# Wafer bow from unequal damage on the two faces

## Statement

A free circular wafer has diameter $D$, thickness $t$, Young's modulus $E$ and Poisson ratio $\nu$. Thin damaged layers, left by sawing or grinding, carry the stress resultants $S_\mathrm{t}$ on the top face and $S_\mathrm{b}$ on the bottom face. The wafer bows by

$$
b=\frac{3(1-\nu)\,\Delta S\,D^2}{4Et^2},\qquad \Delta S=S_\mathrm{b}-S_\mathrm{t}.
$$

The combination $E/(1-\nu)$ is the biaxial modulus. The shape is a shallow spherical cap of curvature

$$
\kappa=\frac{6(1-\nu)\,\Delta S}{Et^2},\qquad b=\frac{\kappa D^2}{8}.
$$

Equal resultants give no bow, whatever their common value. At fixed $\Delta S$ the bow grows as $D^2$ and falls as $1/t^2$.

## Conventions and premises

**Axes.** The coordinate $z$ runs upward from the mid-plane, so the faces lie at $z=\pm t/2$. The radius is $R=D/2$, and $w(r)$ is the upward deflection of the mid-surface.

**Bow.** $b=w(0)-w(R)$ is the height of the centre of the mid-surface above the plane of its rim. It is positive when the top face is convex.

**Damage stress.** In the reference state the wafer is flat and its strain is zero. The damaged layers then hold a stress $\sigma^*(z)$, equal in all in-plane directions, uniform over each face and zero in the interior. Tension is positive. Each resultant is the integral of $\sigma^*$ through its layer, a force per unit length. For a layer of uniform stress it is stress times depth. A compressive layer has $S<0$.

**Elastic response.** Releasing the wafer adds a strain $\varepsilon$ and an elastic stress. The total stress is $\sigma^*$ plus this elastic stress. The damaged layers have the same elastic constants as the interior, and $t$ includes them.

**Thin layers.** The layer depths are small enough against $t$ that both resultants act at $z=\pm t/2$:

$$
\int_{-t/2}^{t/2}\sigma^*\,dz=S_\mathrm{t}+S_\mathrm{b},\qquad
\int_{-t/2}^{t/2}\sigma^*z\,dz=\frac t2(S_\mathrm{t}-S_\mathrm{b})=-\frac t2\,\Delta S .
$$

**Thin plate.** The thickness is uniform, normals to the mid-plane stay straight and normal, the stress $\sigma_{zz}$ is zero, and strains are linear in the displacements. Gravity and clamping forces are absent.

**Crystal orientation.** The in-plane elastic law is taken to be isotropic. A hexagonal crystal cut normal to its sixfold axis meets this condition, with $E=1/s_{11}$ and $\nu=-s_{12}/s_{11}$ in terms of its compliances. The 4H form of silicon carbide is listed in a hexagonal space group (compiled values, 2001), so the formula covers a 4H wafer cut in the basal plane.

## Worked values for a model silicon carbide wafer

The wafer has a diameter of 150 mm and a thickness of 350 µm. The model takes an assumed Young's modulus of 450 GPa and an assumed Poisson ratio of 0.2. The top face has the coarser finish, with an assumed compressive stress of 600 MPa over an assumed depth of 400 nm. The bottom face has the finer finish, with an assumed compressive stress of 400 MPa over an assumed depth of 100 nm.

| Quantity | Value |
|---|---|
| $S_\mathrm{t}$ | −240 N/m |
| $S_\mathrm{b}$ | −40 N/m |
| $\Delta S$ | 200 N/m |
| Bow $b$ | 49.0 µm |
| Radius of curvature $1/\kappa$ | 57.4 m |

The bow is positive: the face with the stronger compression becomes convex. These results belong to the model, since they rest on its assumed parameters.

Three further uses follow from the same formula.

- **Thicker wafer.** With the same two finishes and a thickness of 500 µm, the bow is 24 µm.
- **Bow limit.** A limit of 30 µm at the original thickness allows a difference of resultants up to 122 N/m.
- **One face relieved.** If the top damage is removed and the accompanying loss of thickness is left out, then $\Delta S=S_\mathrm{b}$ and the bow becomes −9.80 µm. The sign has reversed because the remaining compressive layer is on the bottom.

## First derivation: balance of forces and moments

This route proposes a deformation and shows that it leaves every section free of net force and net moment.

**Step 1: deformation.** Take a spherical cap with a uniform in-plane stretch:

$$
w(r)=b-\frac{\kappa r^2}{2},\qquad u_r(r,z)=\varepsilon_0r-z\,\frac{dw}{dr}=(\varepsilon_0+\kappa z)\,r .
$$

The radial strain is $du_r/dr$ and the hoop strain is $u_r/r$. Both equal

$$
\varepsilon(z)=\varepsilon_0+\kappa z .
$$

For $\kappa>0$ the top face is stretched relative to the mid-plane, as a convex face must be.

**Step 2: stress.** With equal in-plane stresses $\sigma$ and $\sigma_{zz}=0$, Hooke's law reads $\varepsilon=(\sigma-\nu\sigma)/E$. The elastic stress is therefore

$$
\sigma(z)=\frac{E}{1-\nu}(\varepsilon_0+\kappa z).
$$

**Step 3: force balance.** A free wafer has no net force across a section:

$$
\frac{E}{1-\nu}\int_{-t/2}^{t/2}(\varepsilon_0+\kappa z)\,dz+S_\mathrm{t}+S_\mathrm{b}=0 .
$$

The term in $\kappa$ is odd and integrates to zero. Hence

$$
\varepsilon_0=-\frac{(1-\nu)(S_\mathrm{t}+S_\mathrm{b})}{Et}.
$$

The sum of the resultants changes the in-plane size of the wafer and does not enter its curvature.

**Step 4: moment balance.** The net moment about the mid-plane must vanish as well:

$$
\frac{E}{1-\nu}\int_{-t/2}^{t/2}(\varepsilon_0+\kappa z)\,z\,dz-\frac t2\,\Delta S=0 .
$$

Now the term in $\varepsilon_0$ is odd and drops out. Since $\int_{-t/2}^{t/2} z^2\,dz=t^3/12$,

$$
\frac{Et^3\kappa}{12(1-\nu)}=\frac{t\,\Delta S}{2}
\quad\Longrightarrow\quad
\kappa=\frac{6(1-\nu)\,\Delta S}{Et^2}.
$$

**Step 5: this is the solution.** The total force and moment resultants are zero at every point and in every in-plane direction. They therefore satisfy the plate equilibrium equations in the interior and the free-edge conditions at the rim. Two solutions of this linear problem would differ by a deformation without load, which has zero elastic energy and is a rigid motion. A rigid motion does not change the bow.

**Step 6: bow.** Setting $w(R)=0$ gives

$$
b=\frac{\kappa R^2}{2}=\frac{\kappa D^2}{8}=\frac{3(1-\nu)\,\Delta S\,D^2}{4Et^2}. \qquad\blacksquare
$$

## Second derivation: reciprocity with a centrally loaded plate

This route finds the height of the centre without proposing the shape of the bowed wafer. It compares the wafer with an auxiliary plate of the same dimensions and elastic constants. The auxiliary plate has no damage stress, rests on a simple support along its rim, and carries an upward force $P$ at its centre. The support can hold the rim down as well as up. Let $w_P(r)$ be the upward deflection of this plate, and $\varepsilon^P$ its strain.

**Step 1: two statements of virtual work.** Write $C$ for the plane-stress stiffness, and a colon for the sum over in-plane components. The damaged wafer and its free edge are axisymmetric, so its rim stays in a plane after a suitable rigid motion. Measure its deflection from that plane.

First, use the displacement of the damaged wafer as the virtual displacement of the auxiliary plate. The rim reactions do no work, and the force $P$ moves through $b$:

$$
Pb=\int (C\varepsilon^P):\varepsilon\,dV .
$$

Second, use the displacement of the auxiliary plate as the virtual displacement of the damaged wafer, which has no external loads:

$$
0=\int(\sigma^*+C\varepsilon):\varepsilon^P\,dV .
$$

The stiffness is symmetric, so $(C\varepsilon^P):\varepsilon=(C\varepsilon):\varepsilon^P$. Combining the two statements gives

$$
Pb=-\int\sigma^*:\varepsilon^P\,dV .
$$

**Step 2: reduction to the rim slope.** The damage stress is equal in both in-plane directions, so it multiplies the sum of the two normal strains. For the auxiliary plate this sum is $-z\nabla^2w_P$. Thus

$$
Pb=\int_{-t/2}^{t/2}\sigma^*z\,dz\int\nabla^2w_P\,dA
=-\frac{t\,\Delta S}{2}\;2\pi R\,w_P'(R).
$$

The last step uses $\nabla^2w_P=(rw_P')'/r$ and $rw_P'\to0$ at the centre, which Step 3 confirms.

**Step 3: slope of the auxiliary plate.** Its bending stiffness and moments per unit length are

$$
B=\frac{Et^3}{12(1-\nu^2)},\quad
m_r=-B\left(w_P''+\frac{\nu w_P'}{r}\right),\quad
m_\theta=-B\left(\frac{w_P'}{r}+\nu w_P''\right).
$$

Let $Q$ be the upward shear force per unit length on the outward face of a disc of radius $r$. Vertical balance of the disc gives $P+2\pi rQ=0$. Moment balance of a plate element gives $(rm_r)'-m_\theta=rQ$. Inserting the moments turns the left side into $-Br\,(\nabla^2w_P)'$, so

$$
\frac{d}{dr}\left[\frac1r\frac{d}{dr}\left(rw_P'\right)\right]=\frac{P}{2\pi Br}.
$$

Two integrations, with a finite slope at the centre, give

$$
w_P'(r)=\frac{Pr}{4\pi B}\left[\ln\frac rR+a\right]
$$

with a constant $a$. A simple support exerts no radial moment, so $w_P''+\nu w_P'/r=0$ at $r=R$. This condition reads $1+a+\nu a=0$, hence $a=-1/(1+\nu)$. The slope at the rim is

$$
w_P'(R)=-\frac{PR}{4\pi B(1+\nu)}.
$$

The solution also has $rw_P'\to0$ as $r\to0$, as Step 2 required.

**Step 4: bow.** Insert the slope and cancel $P$:

$$
b=\frac{t\,\Delta S\,R^2}{4B(1+\nu)}
=\frac{12(1-\nu^2)\,\Delta S\,R^2}{4(1+\nu)Et^2}
=\frac{3(1-\nu)\,\Delta S\,D^2}{4Et^2}. \qquad\blacksquare
$$

## What each route assumes

Both routes use the thin-plate premises, the isotropic in-plane elastic law, and the placement of the resultants at the faces. They differ in the following points.

| | Force and moment balance | Reciprocity |
|---|---|---|
| Shape of the bowed wafer | Spherical cap proposed, then verified | Not proposed; axial symmetry suffices |
| Damage over each face | Uniform | Uniform for the stated formula; radial variation can be included |
| Elastic law | Linear, used for equal biaxial strain | Linear with symmetric stiffness, used for unequal strains too |
| Boundary condition | Zero force and moment at the free rim | The same for the wafer; simple support for the auxiliary plate |
| Output | Curvature, stretch and bow | Bow |

The second route extends directly to a difference $\Delta S(r)$ that varies with radius. Keeping it inside the area integral of Step 2 gives

$$
b=\frac{t}{2B}\int_0^R\Delta S(r)\left[\ln\frac Rr+\frac{1-\nu}{2(1+\nu)}\right]r\,dr .
$$

The bracket decreases from centre to rim, so a given damage difference per unit area raises the centre more when it lies closer to the centre. For constant $\Delta S$ the integral returns the stated formula.

## Size of two omitted terms

**Layer depth.** Let the damage stress be uniform through depths $h_\mathrm{t}$ and $h_\mathrm{b}$. The resultants then act at the middle of their layers, with lever arms $(t-h_\mathrm{t})/2$ and $(t-h_\mathrm{b})/2$. The moment balance becomes

$$
b_h=\frac{3(1-\nu)D^2}{4Et^2}\left[S_\mathrm{b}\left(1-\frac{h_\mathrm{b}}t\right)-S_\mathrm{t}\left(1-\frac{h_\mathrm{t}}t\right)\right].
$$

For the model wafer this lowers the bow by 0.13 %.

**Mid-plane stretching.** A flat disc cannot take a spherical shape without in-plane stress. Keep the spherical cap as a trial shape and let the in-plane displacements relax. The mid-plane stresses obey $\nabla^2(\sigma_r+\sigma_\theta)=-E\kappa^2$, with $\sigma_r(R)=0$ and $\sigma_\theta=(r\sigma_r)'$. The solution regular at the centre is

$$
\sigma_r=\frac{E\kappa^2}{16}(R^2-r^2),\qquad
\sigma_\theta=\frac{E\kappa^2}{16}(R^2-3r^2).
$$

Integrating $t(\sigma_r^2+\sigma_\theta^2-2\nu\sigma_r\sigma_\theta)/(2E)$ over the disc gives the stretching energy

$$
U_\mathrm{m}=\frac{2\pi}{3}EtR^6\left(\frac\kappa4\right)^4 .
$$

Apart from a constant, the total energy is

$$
U=\pi R^2\left[\frac{Et^3\kappa^2}{12(1-\nu)}-t\,\Delta S\,\kappa\right]+U_\mathrm{m}.
$$

Setting $dU/d\kappa=0$ and using $b=\kappa R^2/2$ yields

$$
b\left[1+\frac{(1-\nu)b^2}{4t^2}\right]=\frac{3(1-\nu)\,\Delta S\,D^2}{4Et^2}.
$$

Within this family of shapes, the linear formula requires $(1-\nu)b^2/(4t^2)\ll1$. For the model wafer the linear bow is 0.140 of the thickness, and the stretching term lowers it by 0.39 %.

Thickness $t$ is varied in the plot of the bow, with and without the stretching term, at fixed $D$ = 150 mm, $E$ = 450 GPa, $\nu$ = 0.2 and $\Delta S$ = 200 N/m. The two curves nearly coincide at the thickness of the model wafer, marked by the vertical line. They separate towards thinner wafers, where stretching keeps the bow below the linear value.

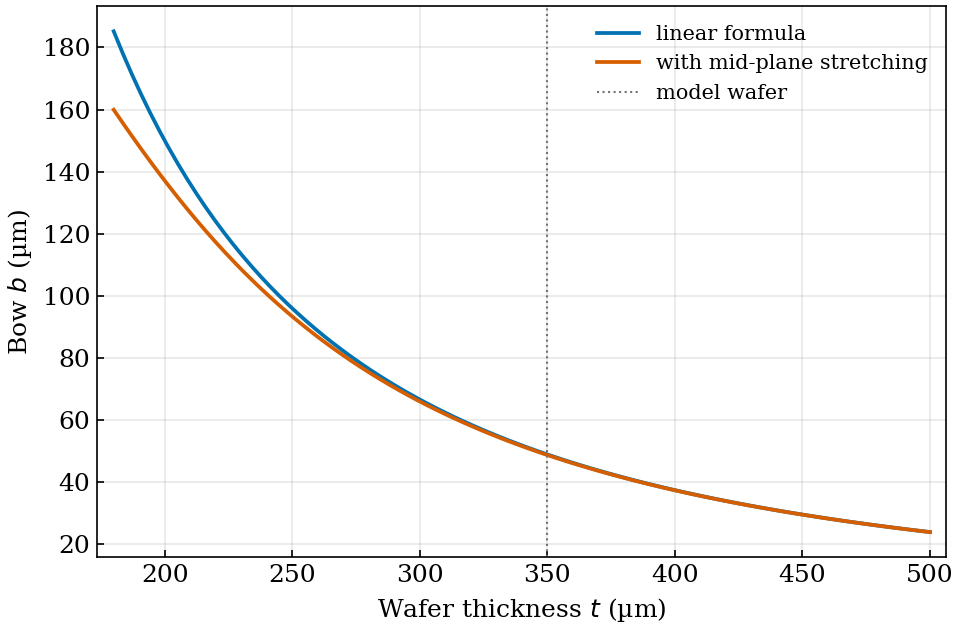

